## Closing time of a filament gap: limits and scaling

**Problem.** A Cu filament grows by Cu⁺ hopping across an Al₂O₃ gap of initial width $L$ = 3 nm at $V$ = 2 V and $T$ = 300 K. Find the closing time, its limiting forms and the crossovers between them.

**Premises.** The remaining gap $x$ runs from $L$ to 0 and carries the whole voltage as a uniform field $V/x$. An ion of charge $q=e$ hops a distance $a$ over a barrier $W$ with attempt frequency $\nu$. The barrier top lies midway, so the field lowers the forward barrier by $qaV/(2x)$. The filament front moves at the hopping velocity. With forward hops alone,

$$\frac{dx}{dt}=-v_0e^{b/x},\qquad v_0=a\nu e^{-W/kT},\qquad b=\frac{qaV}{2kT}.$$

The model uses assumed values $a$ = 0.3 nm, $\nu$ = 10¹³ s⁻¹ and $W$ = 0.6 eV. All times below are therefore the model's.

### (a) Dimensional analysis and closed form

The law contains two lengths, $L$ and $b$, and one velocity, $v_0$. Hence

$$t=\frac{L}{v_0}f(\beta),\qquad \beta=\frac bL=\frac{qaV}{2kTL}.$$

Separating variables and setting $u=b/x$ gives

$$f(\beta)=\frac1L\int_0^L e^{-b/x}dx=\beta\int_\beta^\infty\frac{e^{-u}}{u^2}du=e^{-\beta}-\beta E_1(\beta),$$

where $E_1(\beta)=\int_\beta^\infty e^{-u}u^{-1}du$ and the last step is an integration by parts. Thus

$$\boxed{t=\frac1{v_0}\left[Le^{-b/L}-bE_1(b/L)\right]}$$

### (b) Large β

Integrating by parts the other way,

$$f(\beta)=\frac{e^{-\beta}}{\beta}-2\beta\int_\beta^\infty\frac{e^{-u}}{u^3}du .$$

The last integral is positive and smaller than $e^{-\beta}/\beta^3$. The leading form is therefore an upper bound, and its first correction gives a lower bound:

$$\frac{L^2}{bv_0}e^{-b/L}\left(1-\frac{2}{\beta}\right)<t<\frac{L^2}{bv_0}e^{-b/L}.$$

A further integration by parts shows that $-2/\beta$ is the leading relative correction.

### (c) Small β, forward hops alone

Inserting $E_1(\beta)=-\gamma-\ln\beta+O(\beta)$, with $\gamma$ Euler's constant, yields

$$t=\frac{L}{v_0}\left[1+\beta(\ln\beta+\gamma-1)+O(\beta^2)\right].$$

This tends to $L/v_0$ even at $V=0$, where forward and backward hops balance. The low-voltage regime therefore requires the backward hops.

### (d) Small β, with backward hops

The field raises the backward barrier by $qaV/(2x)$, so the net speed is $2v_0\sinh(b/x)$ and

$$t_2=\frac{L}{v_0}\,\beta\int_\beta^\infty\frac{du}{2u^2\sinh u}.$$

For small $u$ the integrand is $1/(2u^3)-1/(12u)+O(u)$. Integration gives

$$t_2=\frac{L}{v_0}\left[\frac1{4\beta}+\frac{\beta}{12}\ln\beta+O(\beta)\right],$$

with leading term $L^2/(4bv_0)$, which diverges as $1/V$.

Since $1/(2\sinh u)=e^{-u}/(1-e^{-2u})$ and $u\ge\beta$,

$$t<t_2<\frac{t}{1-e^{-2\beta}}.$$

The two times thus merge at large β, and the limit in (b) holds for both.

### (e) Scaling and crossovers

Define a crossover as the point where two leading forms are equal.

- **Forward hops alone:** $1=e^{-\beta}/\beta$ gives $\beta$ = 0.567, or 0.293 V with the other parameters fixed.
- **Both directions:** $1/(4\beta)=e^{-\beta}/\beta$ gives $\beta=\ln4$.

The table uses both directions. Each row varies one parameter and holds the others at their stated values.

| Parameter | Large β | Small β | Crossover |
|---|---|---|---|
| $V$ | $V^{-1}e^{-\beta}$ | $V^{-1}$ | 0.717 V |
| $L$ | $L^2e^{-\beta}$ | $L^2$ | 8.37 nm |
| $a$ | $a^{-2}e^{-\beta}$ | $a^{-2}$ | 0.108 nm |
| $T$ | $Te^{W/kT-\beta}$ | $Te^{W/kT}$ | 837 K |

Large β means large $V$ or $a$, and small $L$ or $T$. The relative corrections are $-2/\beta$ at large β and $(\beta^2/3)\ln\beta$ at small β. The parameters $\nu$ and $W$ leave β unchanged: $t\propto\nu^{-1}e^{W/kT}$ in both regimes, so they have no crossover.

The closing time $t_2$ with both hop directions is compared with its two leading forms and with the forward-hop time $t$, as functions of $V$ at $L$ = 3 nm and $T$ = 300 K, with $a$, $\nu$ and $W$ at their assumed values. The leading forms cross at 0.717 V, where $t_2$ lies below both and bends from the $V^{-1}$ line into the steep exponential fall. Towards low voltage $t$ levels off while $t_2$ keeps rising, and towards high voltage the two merge.

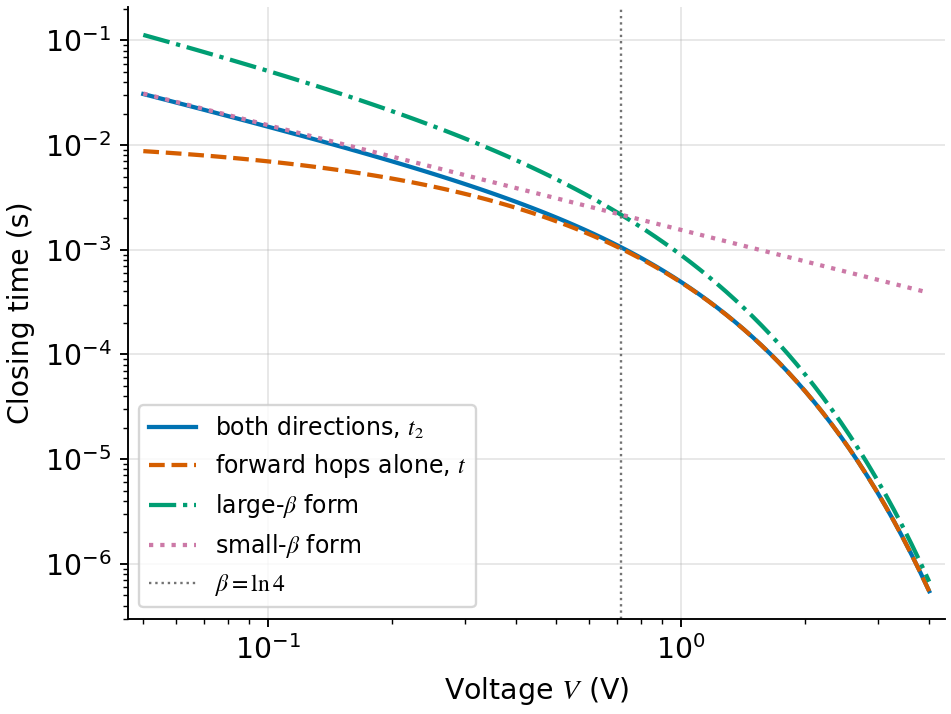

### (f) Numbers

The inputs give $b$ = 11.6 nm, $\beta$ = 3.87 and $v_0$ = 250 nm/s.

| Expression | Time (s) |
|---|---|
| Closed form $t$ | 4.49 × 10⁻⁵ |
| Leading large-β form | 6.49 × 10⁻⁵ |
| Leading form times $(1-2/\beta)$ | 3.13 × 10⁻⁵ |
| Both hop directions, $t_2$ | 4.49 × 10⁻⁵ |

The setting lies on the large-β side of both crossovers. The leading form is 1.45 times the closed form, so the closed form is the one to quote.

**Check of the final stretch.** The forward barrier vanishes at $x_c=qaV/(2W)$ = 0.500 nm. If the speed is capped at $a\nu$ below $x_c$, the closing time rises by less than $x_c/(a\nu)$, which is a fraction 3.7 × 10⁻⁹ of $t$. The model's closing time is therefore **4.49 × 10⁻⁵ s**, set by the hops across the wide gap.